Question: How strongly should I couple two silicon rings for a maximally flat drop response?

I am laying out a double-ring switch in silicon with a passband of 1 nm at 1310 nm. The input bus couples to ring 1, ring 1 couples to ring 2, and ring 2 couples to the drop bus. The rings are equal, and I treat them as lossless. Which coupling between the rings makes the top of the drop response maximally flat, what shape does the passband then have, and how do I turn the answer into power couplings for the three couplers?

Answer:

Let γ be the rate at which each ring loses energy to its own bus, and μ the rate at which the two ring amplitudes couple. The maximally flat response has

μ = γ/2, T = 1/(1 + 4δ⁴/γ⁴),

where T is the dropped fraction of the input power and δ is the detuning in angular frequency. For weak coupling, the power coupling M between the rings and the power coupling K at each bus obey M = K²/4. The derivation follows, first with rates and then with couplers.

PREMISES AND CONVENTIONS

• Both rings have the same resonance ω₀, and each carries one travelling wave, without backscattering.
• Rings, buses and couplers are lossless and linear. Light enters at the input port alone.
• Fields vary as exp(−iωt), and δ = ω − ω₀.
• |a₁|² and |a₂|² are the energies in the rings. |s|², |s_t|² and |s_d|² are the powers at the input, through and drop ports.
• For the rate equations, the couplings are weak and δ is small compared with the spacing of the ring resonances, so one mode per ring suffices.

STEP 1: THE RATE EQUATIONS

An energy decay rate γ means an amplitude decay rate γ/2. Let ring 2 drive ring 1 through a term −iμ₁₂a₂, and ring 1 drive ring 2 through −iμ₂₁a₁. These terms change the total energy at the rate

2 Re[i(μ₂₁* − μ₁₂) a₁*a₂].

A lossless coupler requires this to vanish for every a₁ and a₂, so μ₁₂ = μ₂₁*. The phase of a₂ can be chosen to make both equal to one real number μ > 0.

At the input bus, write the drive of ring 1 as g s and the through wave as s_t = s − f a₁. With no input, the escaping power |f|²|a₁|² must equal γ|a₁|², so |f|² = γ. With an input, the power missing from the bus is

|s|² − |s_t|² = 2 Re(f*a₁*s) − γ|a₁|².

The stored energy of ring 1 changes through this bus at the rate 2 Re(g a₁*s) − γ|a₁|². The two agree for every s and a₁ if g = f*, and a choice of phase makes g = f = √γ. The same argument at the other bus gives |s_d|² = γ|a₂|². Hence

da₁/dt = −(iω₀ + γ/2)a₁ − iμa₂ + √γ s
da₂/dt = −(iω₀ + γ/2)a₂ − iμa₁.

STEP 2: THE DROP RESPONSE

In the steady state d/dt becomes −iω. With p = γ/2 − iδ,

p a₁ + iμa₂ = √γ s
p a₂ + iμa₁ = 0.

The second line gives a₁ = ip a₂/μ. Putting this into the first gives

a₂ = −iμ√γ s/(p² + μ²),

and therefore

T = |s_d|²/|s|² = γ²μ²/|p² + μ²|².

Since p² = γ²/4 − δ² − iγδ, the denominator is

|p² + μ²|² = (γ²/4 + μ² − δ²)² + γ²δ²
= δ⁴ + (γ²/2 − 2μ²)δ² + (γ²/4 + μ²)².

STEP 3: MAXIMAL FLATNESS

Maximally flat means that as many derivatives of T as possible vanish at δ = 0 when μ is varied at fixed γ. T is even in δ, so its odd derivatives vanish there for any μ. The second derivative vanishes precisely when the δ² term of the denominator does:

γ²/2 − 2μ² = 0, so μ = γ/2.

The denominator is then δ⁴ + γ⁴/4 and the numerator is γ⁴/4. This gives

T = 1/(1 + 4δ⁴/γ⁴).

Near the centre T = 1 − 4δ⁴/γ⁴ + …, so the fourth derivative is not zero, and no further derivative can be removed with μ.

The neighbouring cases follow from the same denominator:

• For μ < γ/2 its coefficients are all positive, so T has a single maximum at δ = 0. There (γ²/4 + μ²)² − γ²μ² = (γ²/4 − μ²)² > 0, so the peak lies below 1.
• For μ > γ/2 the denominator has minima at δ² = μ² − γ²/4. Its value there is γ²μ², so T reaches 1 at two separate peaks with a dip between them.

The flat response is the border between these cases, where the two full-transmission peaks merge.

The plot below shows T from the rate equations against δ/γ for three values of μ at the same γ. At μ = γ/2 the top is flat and reaches 1, while μ = γ/4 gives a single lower peak and μ = γ gives two full peaks with a dip between them. The lower peak and the bottom of the dip both lie at T = 0.64.

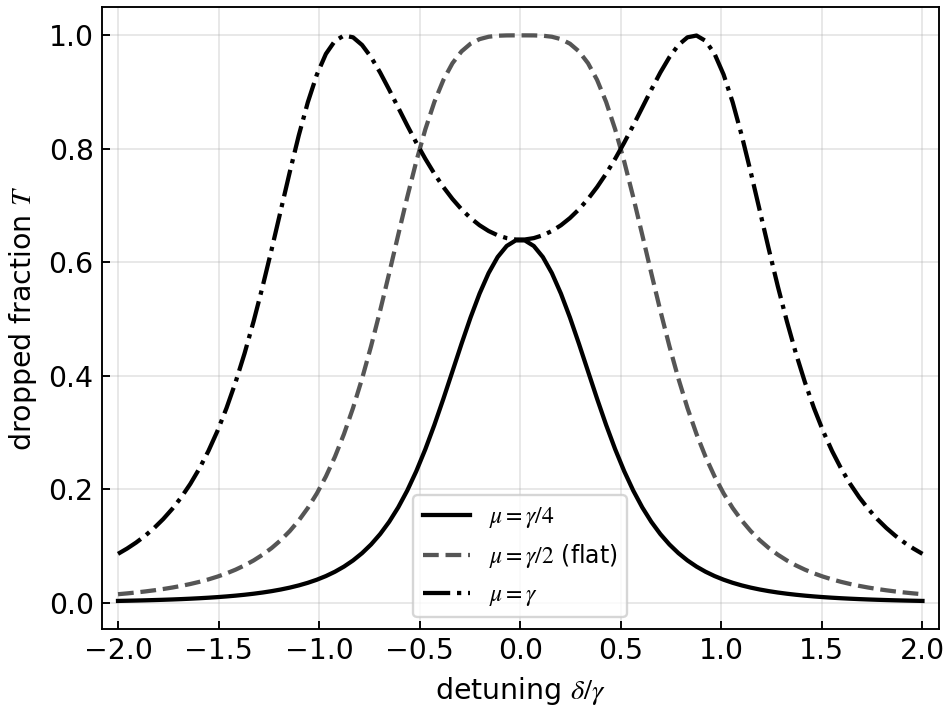

STEP 4: FROM RATES TO POWER COUPLINGS

Let τ be the round-trip time of a ring. The group index n_g is taken as constant over the band, so τ = n_g L/c for circumference L, and the round-trip phase is φ = δτ up to a multiple of 2π.

A ring coupled to one bus keeps the fraction 1 − K of its energy per round trip. Thus exp(−γτ) = 1 − K, and to leading order K = γτ.

Now take the two rings without buses. The rate equations give resonances at δ = ±μ. For the coupler between the rings, let q = √(1 − M) be the amplitude that stays in a ring and i√M the amplitude that crosses. The symmetric and antisymmetric combinations of the ring fields acquire the factors q ± i√M at this coupler, which are pure phases ±arcsin √M. Resonance requires the round-trip phase to cancel them, so μτ = arcsin √M, and to leading order M = μ²τ².

With μ = γ/2 this gives

M = γ²τ²/4 = K²/4.

STEP 5: THE SAME FILTER WITHOUT THE WEAK-COUPLING STEP

The coupler description can also be solved for any 0 < K < 1. Let r = √(1 − K), and let the bus couplers have crossing amplitude i√K. Place the couplers half a circumference apart, with a phase factor h for each half, so that h² = z = exp(iφ). Call A₁ and A₂ the ring fields just after the bus couplers. Following each field once around its ring gives

A₁ = rz(qA₁ + i√M A₂) + i√K s
A₂ = rz(qA₂ + i√M A₁).

Here s is the input amplitude. The field reaching the drop coupler is A₂/r, so s_d = i√K A₂/r. Eliminating A₁, and using q² + M = 1, gives

s_d = −iK√M z s/(1 − 2rqz + r²z²).

Because |z| = 1, dividing the denominator by z leaves its modulus unchanged. With u = 1 − cos φ,

|1 − 2rqz + r²z²|² = [(1 + r²)cos φ − 2rq]² + (1 − r²)² sin²φ
= 4r²u² + [4rq(1 + r²) − 8r²]u + (1 + r² − 2rq)².

Since u starts as φ²/2, flatness requires the term linear in u to vanish:

q = 2r/(1 + r²), so M = 1 − q² = [(1 − r²)/(1 + r²)]² = K²/(2 − K)².

The constant term becomes K⁴/(2 − K)², which equals the numerator K²M. With u = 2 sin²(φ/2), the response is

T = 1/[1 + 16(1 − K)(2 − K)² sin⁴(φ/2)/K⁴].

As K → 0 at fixed φ/K, M/K² tends to 1/4 and T tends to 1/(1 + 4φ⁴/K⁴). With φ = δτ and K = γτ, this is the result of step 3.

STEP 6: NUMBERS FOR THE SWITCH

I read the passband of Δλ = 1 nm as the full width between the half-power points, centred at the vacuum wavelength λ₀ = 1310 nm. To first order in Δλ/λ₀, the width in angular frequency is

Δω = 2πcΔλ/λ₀² = 1.10 × 10¹² rad/s.

Half power occurs at 4δ⁴/γ⁴ = 1, or δ = ±γ/√2, so Δω = √2 γ. Therefore

γ = Δω/√2 = 7.76 × 10¹¹ s⁻¹
μ = γ/2 = 3.88 × 10¹¹ s⁻¹.

The power couplings also need the ring size. For a model silicon ring I assume a group index of 4.2 and a circumference of 20000 nm. The round-trip time is then τ = 2.80 × 10⁻¹³ s, and the weak-coupling formulas give

K = γτ = 0.217
M = K²/4 = 0.0118.

To set the half-power width without the weak-coupling step, put φ = φₕ = Δωτ/2 and T = 1/2 in the response of step 5:

K² = 4(2 − K)√(1 − K) sin²(φₕ/2).

Between K = 0 and K = 1 the left side rises from zero and the right side falls to zero, so there is one solution:

K = 0.195
M = K²/(2 − K)² = 0.0117.

For this model ring, the second pair is the one to use in the layout, since it meets the requested width with the finite couplings included.

To switch the channel off, shift both resonances together by 2 nm while leaving the couplings unchanged. The signal at λ₀ is then detuned by |δ| = 2πc × (2 nm)/λ₀², again to first order. The rate formula gives a remaining dropped fraction of 0.00389. The coupler formula, with the second pair of couplings, gives 0.00413.